# Porous polyimide: which way does the permittivity move, and how far, when one thing is changed?

## Question

I am modelling a porous polyimide film as the insulator between metal lines. My model has a skeleton of assumed relative permittivity $k_m$ = 3.3 and a porosity (pore volume fraction) $p$ = 0.5. For the air in the pores I assume $k_p$ = 1. Skeleton and pores are both treated as spherical grains, on an equal footing.

What are the sign and size of the change in the effective permittivity $k$ if I make one of the following changes, each from the same starting film?

- **A.** The porosity rises by 0.05.
- **B.** The skeleton permittivity falls by 0.33.
- **C.** The pores take up a substance that raises $k_p$ by the same 0.33.
- **D.** The film loses 10% of its thickness by losing pore volume, at fixed area and skeleton volume, with the grains still treated as spheres.
- **E.** All grains, pores included, are halved in diameter at fixed porosity.

Since the two phases occupy equal volumes, should B and C not be equal and opposite?

## Answer

A and B lower $k$ by nearly the same amount, C and D raise it, and E leaves it unchanged. C outweighs B because the field in a pore is stronger than the field in a skeleton grain, and each phase acts through the square of its field.

### The starting film

Take both phases to be linear, isotropic and nonconducting, with permittivities independent of grain size and $k_m>k_p>0$. The field is quasi-static. The grains are randomly mixed and small compared with the film thickness and the line spacing. Bruggeman's premise is that each grain behaves as a sphere embedded in a uniform medium of the unknown permittivity $k$, which carries the mean field $E_0$. All numbers below belong to this model.

For a sphere of radius $r_0$ and permittivity $k_i$, with $\theta$ measured from the field direction, Laplace's equation is solved by the potentials

$$\phi_{\rm in}=-e_iE_0\,r\cos\theta,\qquad \phi_{\rm out}=-E_0\left(r-\beta_i\frac{r_0^3}{r^2}\right)\cos\theta .$$

Continuity of the potential gives $e_i=1-\beta_i$, and continuity of the normal displacement gives $k_ie_i=k(1+2\beta_i)$. Hence

$$e_i=\frac{3k}{k_i+2k},\qquad \beta_i=\frac{k_i-k}{k_i+2k}.\tag{1}$$

The field inside the grain is $e_iE_0$. Self-consistency requires these fields, weighted with the volume fractions $f_m=1-p$ and $f_p=p$, to average to $E_0$. This means $\sum_i f_ie_i=1$, or

$$G\equiv(1-p)\frac{k_m-k}{k_m+2k}+p\,\frac{k_p-k}{k_p+2k}=0.\tag{2}$$

Clearing the denominators gives $2k^2-bk-k_mk_p=0$. The product of the roots is negative, so there is one positive root:

$$k=\frac{b+S}{4},\qquad b=(2-3p)k_m+(3p-1)k_p,\qquad S=\sqrt{b^2+8k_mk_p}.\tag{3}$$

For air-filled pores, $b=(2-3p)k_m+3p-1$ and $S=\sqrt{b^2+8k_m}$. Your film has $b$ = 2.15, $S$ = 5.57 and **$k$ = 1.930**.

### First by reasoning

Each $\beta_i$ decreases with $k$, since $\partial\beta_i/\partial k=-3k_i/(k_i+2k)^2$. This gives a sign rule: *a change that raises $G$ at fixed $k$ raises the root, and a change that lowers $G$ lowers it.*

For $0<p<1$, $G$ is positive at $k=k_p$ and negative at $k=k_m$, so $k_p<k<k_m$. By (1), $\beta_p<0<\beta_m$ and $e_m<1<e_p$. In your film $e_m$ = 0.809 and $e_p$ = 1.19.

**A. More porosity.** Weight in (2) moves from the positive term to the negative one, so $k$ falls. As $p$ runs from 0 to 1, $k$ runs from $k_m$ to $k_p$, so the mean slope is $-(k_m-k_p)$. Using this mean slope at the midpoint gives the estimate $\Delta k\approx$ −0.115.

**B and C. A different permittivity in one phase.** At fixed $k$,

$$\frac{\partial G}{\partial k_i}=\frac{3kf_i}{(k_i+2k)^2}=\frac{f_ie_i^2}{3k}>0 .$$

So $k$ follows either phase: it falls in B and rises in C. Both responses are this derivative divided by the same quantity $-\partial G/\partial k$, so their ratio is

$$\rho=\frac{\partial k/\partial k_p}{\partial k/\partial k_m}=\frac{p\,e_p^2}{(1-p)\,e_m^2}.$$

At equal volumes the fractions cancel and the squared fields remain, giving $\rho$ = 2.17.

A scaling argument fixes the sizes. Multiplying $k_m$, $k_p$ and $k$ by a common factor leaves (2) unchanged, so $k$ is homogeneous of degree one in $k_m$ and $k_p$. Euler's theorem then gives

$$k_m\frac{\partial k}{\partial k_m}+k_p\frac{\partial k}{\partial k_p}=k,\qquad\text{so}\qquad \frac{\partial k}{\partial k_m}=\frac{k}{k_m+\rho k_p}.$$

To first order, B gives $\Delta k\approx$ −0.116. C gives $\rho$ times as much with the opposite sign, $\Delta k\approx$ +0.253.

**D. Shrinkage.** If the thickness falls by a fraction $\eta$, the same skeleton occupies $1-\eta$ times the former volume. The new porosity is

$$p'=1-\frac{1-p}{1-\eta},$$

which is 0.444. This is a change of type A in reverse, so $k$ rises. The mean slope gives $\Delta k\approx$ +0.128.

**E. Smaller grains.** The radius $r_0$ has dropped out of (1), and (2) contains no length. Under the stated premises $\Delta k=0$.

### Then by calculation

Differentiating the quadratic and using $4k-b=S$ gives $S\,dk=k\,db+d(k_mk_p)$. The three slopes are

$$\frac{\partial k}{\partial p}=-\frac{3k(k_m-k_p)}{S},\qquad \frac{\partial k}{\partial k_m}=\frac{(2-3p)k+k_p}{S},\qquad \frac{\partial k}{\partial k_p}=\frac{(3p-1)k+k_m}{S}.\tag{4}$$

For your film they are −2.39, 0.353 and 0.766. The first is close to the mean slope of −2.30 used above, and the other two equal the values from the scaling argument.

In the table, the tangent estimate is the slope (4) times the change in the parameter. The last three columns come from inserting the changed parameter in (3).

| Change | Tangent estimate of $\Delta k$ | New $k$ | $\Delta k$ | $\Delta k/k$ |
|---|---|---|---|---|
| A: $p$ becomes 0.55 | -0.120 | 1.813 | -0.117 | -6.1% |
| B: $k_m$ becomes 2.97 | -0.116 | 1.812 | -0.118 | -6.1% |
| C: $k_p$ becomes 1.33 | +0.253 | 2.169 | +0.239 | +12.4% |
| D: $p$ becomes 0.444 | +0.133 | 2.066 | +0.136 | +7.0% |
| E: diameters halved | 0 | 1.930 | 0 | 0 |

Each sign agrees with the reasoning. For these finite steps, the rise in C is 2.03 times the fall in B.

### Which way the tangent errs

Differentiating (3) twice gives

$$\frac{\partial^2k}{\partial p^2}=\frac{18k_mk_p(k_m-k_p)^2}{S^3},$$

$$\frac{\partial^2k}{\partial k_m^2}=-\frac{18p(1-p)k_p^2}{S^3},\qquad \frac{\partial^2k}{\partial k_p^2}=-\frac{18p(1-p)k_m^2}{S^3}.$$

Thus $k$ is convex in the porosity and lies above its tangent. The fall in A is smaller than the tangent estimate, and the rise in D is larger. Each further equal step of porosity lowers $k$ by less than the step before.

In either permittivity $k$ is concave and lies below its tangent. The fall in B is therefore larger than the tangent estimate, and the rise in C is smaller.

### What follows for the lines

Suppose the film fills the whole field region around conductors of fixed shape and resistance. At fixed conductor voltages the potential then does not depend on $k$, and the charge on each conductor is proportional to $k$. The capacitance and the $RC$ delay therefore change by the percentages in the last column for A, B and C.

In D the geometry changes too. For parallel plates on the two faces of the film, the capacitance per area is $\varepsilon_0k$ divided by the thickness. It is multiplied by $(1+\Delta k/k)/(1-\eta)$, a rise of 18.9%, although $k$ itself rises by 7.0%.

Finally, the quadratic is linear in $p$, so it can be solved for the porosity that gives a chosen $k$:

$$p=\frac{(k_m-k)(k_p+2k)}{3k\,(k_m-k_p)}.$$

To restore the starting value $k$ = 1.930 after change C, with all pores holding the same substance, the porosity of the model film has to rise from 0.5 to 0.623.

The curve for C lies about twice as far above that of the starting film at $p$ = 0.5 as the curve for B lies below it, although B has the larger effect at low porosity. The curves show (3) against porosity for $k_m$ = 3.3 and $k_p$ = 1, with $k_m$ lowered to 2.97 for B and $k_p$ raised to 1.33 for C; changes A and D are steps to the right and left along the starting curve. The horizontal line marks the starting value $k$ = 1.930, which the curve for C reaches at $p$ = 0.623.

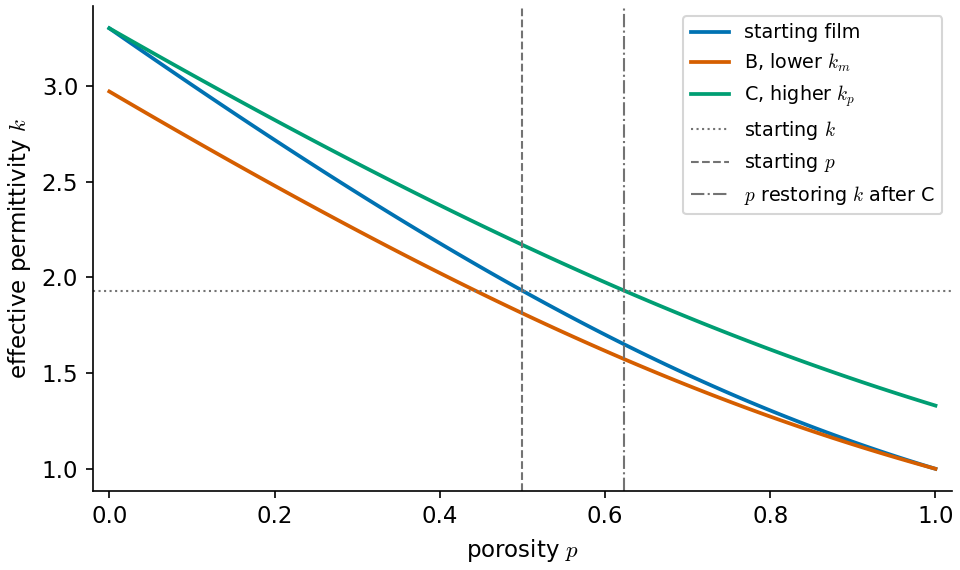

